\section*{Gel layer in solvent stripping of resist}

\textbf{Conventions.} One-dimensional film of fixed area on an impermeable substrate. Depth $z$ counts dry polymer: a slice $dz$ holds the polymer that had thickness $dz$ before swelling. All thicknesses and rates below are in this measure unless called physical. At time $t$:
\begin{itemize}
\item the outer gel face is at $z=E(t)$ and the swelling front at $z=S(t)$, with $E(0)=S(0)=0$;
\item the gel thickness is $L=S-E$;
\item the outer face dissolves at constant rate $R>0$ from $t=0$, so $E=Rt$;
\item $u$ is the volume of solvent per volume of dry polymer, with $u=u_s$ at the outer face, $u=u_c<u_s$ on the gel side of the front, and $u=0$ beyond it.
\end{itemize}

\subsection*{Problem 1: the swelling front}
Solvent moves relative to the polymer with flux $j=-D\,\partial u/\partial z$, $D$ constant. Take $j$ as uniform across the gel (quasi-steady premise). Find the front speed.

\textbf{Solution.} Uniform $j$ makes $u$ linear in $z$, so
\begin{equation}
j=\frac{D(u_s-u_c)}{L}.
\end{equation}
An advance $dS$ fills dry polymer up to $u_c$ and takes the solvent volume $u_c\,dS=j\,dt$ per area. Hence
\begin{equation}
\frac{dS}{dt}=\frac{B}{L},\qquad B=D\,\frac{u_s-u_c}{u_c}.
\label{front}
\end{equation}

\subsection*{Problem 2: the steady gel}
(a) Find the steady thickness $L^*$ and show that the gel tends towards it. (b) Drop the quasi-steady premise and find the steady thickness $\ell$ from the full diffusion equation. Compare the two.

\textbf{Solution.} (a) Subtract the speeds of the two faces:
\begin{equation}
\frac{dL}{dt}=\frac{B}{L}-R .
\label{ode}
\end{equation}
The right side vanishes at
\begin{equation}
L^*=\frac{B}{R}.
\end{equation}
It is positive for $L<L^*$ and negative for $L>L^*$, so $L$ moves towards $L^*$ from either side. At $L=L^*$ the front speed is $B/L^*=R$: both faces move at $R$.

(b) Let both faces move at $R$ and put $u=w(\xi)$, $\xi=z-Rt$. Then $\partial u/\partial t=D\,\partial^2u/\partial z^2$ becomes
\begin{equation}
Dw''+Rw'=0 .
\end{equation}
The solution with $w(0)=u_s$ that meets the front balance $-Dw'(\ell)=Ru_c=Rw(\ell)$ is $w=u_s e^{-R\xi/D}$. Setting $w(\ell)=u_c$ gives
\begin{equation}
\ell=\frac{D}{R}\ln\frac{u_s}{u_c},\qquad
\frac{\ell}{L^*}=\frac{\ln(1+\sigma)}{\sigma}=1-\frac{\sigma}{2}+\dots,\qquad
\sigma=\frac{u_s-u_c}{u_c}.
\label{ell}
\end{equation}
The two steady thicknesses agree as $\sigma\to0$. The quasi-steady law is kept from here on.

\subsection*{Problem 3: the transient}
Integrate (\ref{ode}) from $L(0)=0$.

\textbf{Solution.} For $0\le L<L^*$ separate variables:
\begin{equation}
t=\int_0^L\frac{L'\,dL'}{B-RL'}
=\frac1R\int_0^L\left(-1+\frac{L^*}{L^*-L'}\right)dL' .
\end{equation}
Therefore
\begin{equation}
t=-\frac1R\left[L+L^*\ln\left(1-\frac{L}{L^*}\right)\right].
\label{transient}
\end{equation}
As $L\to L^*$ the logarithm diverges and $t\to\infty$: the steady thickness is approached but not reached in finite time.

\subsection*{Problem 4: thickness at a given time}
Invert (\ref{transient}) and find its short- and long-time forms.

\textbf{Solution.} Let $\tau=L^*/R=B/R^2$ and $y=1-L/L^*$. Then (\ref{transient}) reads $\ln y-y=-1-t/\tau$, or
\begin{equation}
-y\,e^{-y}=-e^{-1-t/\tau}.
\end{equation}
Since $-1\le -y<0$, the principal branch $W_0$ of the Lambert function applies:
\begin{equation}
L=L^*\left[1+W_0\!\left(-e^{-1-t/\tau}\right)\right].
\label{lambert}
\end{equation}

\emph{Short times.} With $x=L/L^*$, expand the logarithm: $t/\tau=x^2/2+x^3/3+\dots$. Inverting with $a=\sqrt{2t/\tau}$ gives $x=a-a^2/3+\dots$, so
\begin{equation}
L=\sqrt{2Bt}-\tfrac23Rt+\dots
\end{equation}
The leading term is free of $R$: growth starts as diffusion without dissolution.

\emph{Long times.} $W_0(q)\to q$ as $q\to0$, so
\begin{equation}
1-\frac{L}{L^*}\to e^{-1-t/\tau}.
\end{equation}

The full solution (\ref{lambert}) is compared with its two-term short-time form and its long-time form, all plotted as $L/L^*$ against $t/\tau$, which leaves no parameter to fix. The short-time form follows the initial growth, then drops below the full solution and turns down. The long-time form starts too high and merges with the full solution as the gel nears its steady thickness.

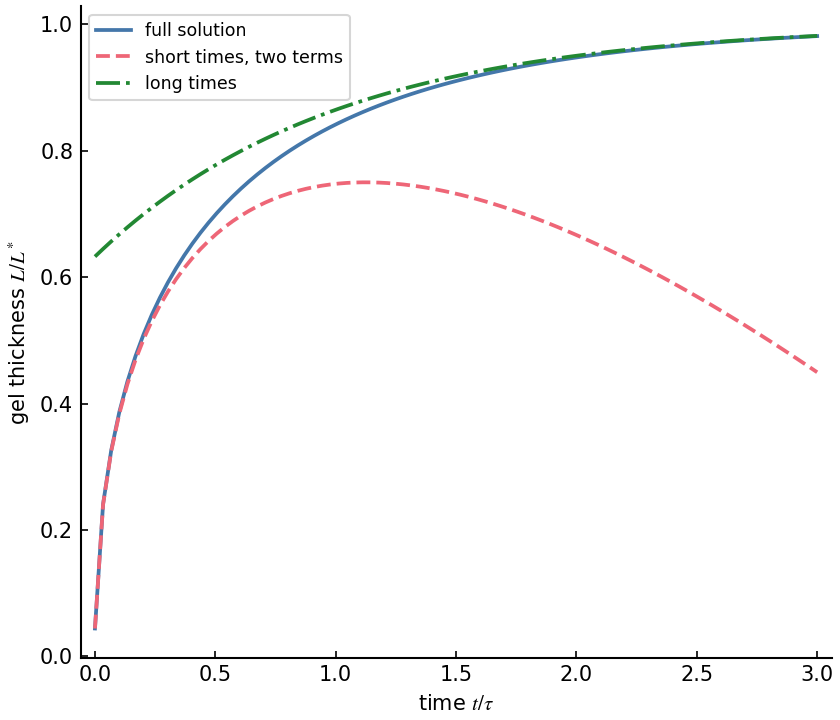

\subsection*{Problem 5: a film of finite thickness}
The film has dry thickness $H$. Find the gel thickness $L_H$ and the time $t_H$ when the front meets the substrate, and the clearing time $t_c$. The outer face keeps dissolving at $R$ until the gel is gone.

\textbf{Solution.} Insert (\ref{transient}) in $S=Rt+L$:
\begin{equation}
S=-L^*\ln\left(1-\frac{L}{L^*}\right),\qquad L=L^*\left(1-e^{-S/L^*}\right).
\label{SL}
\end{equation}
At $S=H$,
\begin{equation}
L_H=L^*\left(1-e^{-H/L^*}\right),\qquad t_H=\frac{H-L_H}{R}.
\end{equation}
The remaining gel takes a further $L_H/R$, so
\begin{equation}
t_c=t_H+\frac{L_H}{R}=\frac HR .
\end{equation}
$B$ sets how the film divides into gel and dry polymer, and drops out of the clearing time.

\subsection*{Problem 6: the physical film height}
Solvent and polymer volumes add, and swelling is normal to the substrate. Find the greatest physical height before $t_H$.

\textbf{Solution.} The linear profile has mean $\bar u=(u_s+u_c)/2$. Dry polymer contributes $H-S$ and gel $(1+\bar u)L$:
\begin{equation}
h=H-S+(1+\bar u)L=H-Rt+\bar uL .
\end{equation}
With (\ref{ode}),
\begin{equation}
\frac{dh}{dt}=\frac{\bar uB}{L}-(1+\bar u)R ,
\end{equation}
which falls as $L$ grows and changes sign from plus to minus at
\begin{equation}
L_p=\frac{\bar u}{1+\bar u}L^* .
\end{equation}
Equation (\ref{transient}) then gives the time and the rise:
\begin{equation}
t_p=\tau\left[\ln(1+\bar u)-\frac{\bar u}{1+\bar u}\right],\qquad
h_p-H=L^*\left[\bar u-\ln(1+\bar u)\right].
\end{equation}
By (\ref{SL}) the front is then at $S_p=L^*\ln(1+\bar u)$, so the maximum falls before $t_H$ if $S_p<H$.

\subsection*{Problem 7: PMMA film in methyl isobutyl ketone}
Represent the film by the model above, with dry thickness $H=500$ nm. Assumed parameters: $R=2$ nm/s, $D=2000$ nm$^2$/s, $u_s=1.1$, $u_c=1.0$. Find the steady gel, the transient, the clearing time and the greatest height.

\textbf{Solution.} The results belong to the model with these parameters.

\emph{Steady gel.} From (\ref{front}), $B=200$ nm$^2$/s. Then
\begin{equation}
L^*=\frac BR=100\ \mathrm{nm},\qquad \tau=\frac{L^*}{R}=50\ \mathrm{s}.
\end{equation}
Here $\sigma=0.100$, and (\ref{ell}) gives $\ell/L^*=0.953$ for the full diffusion equation. The physical thickness of the steady gel is $(1+\bar u)L^*=205$ nm.

\emph{Transient.} Equation (\ref{lambert}) gives $L$; then $S=Rt+L$, and the front speed is $B/L$.

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $L$ (nm) & $S$ (nm) & $B/L$ (nm/s)\\ \hline
5 & 38.3 & 48.3 & 5.22\\
20 & 65.0 & 105 & 3.08\\
60 & 87.4 & 207 & 2.29\\
150 & 98.1 & 398 & 2.04
\end{tabular}
\end{center}

The front speed falls towards $R$. The gel reaches $0.9\,L^*$ at $t=70.1$ s, from (\ref{transient}), with the front at $S=230$ nm, still inside the film.

\emph{Clearing.} The front meets the substrate at $t_H=200$ s, with $L_H=99.3$ nm of gel left. The film clears at
\begin{equation}
t_c=\frac HR=250\ \mathrm{s}.
\end{equation}

\emph{Height.} With $\bar u=1.05$, the physical height peaks at $t_p=10.3$ s, a rise of $33.2$ nm above $H$. The front is then at $S_p=71.8$ nm, which is less than $H$, as the formula for the maximum requires. The film therefore thickens first, although its outer face dissolves at $R$ from the start.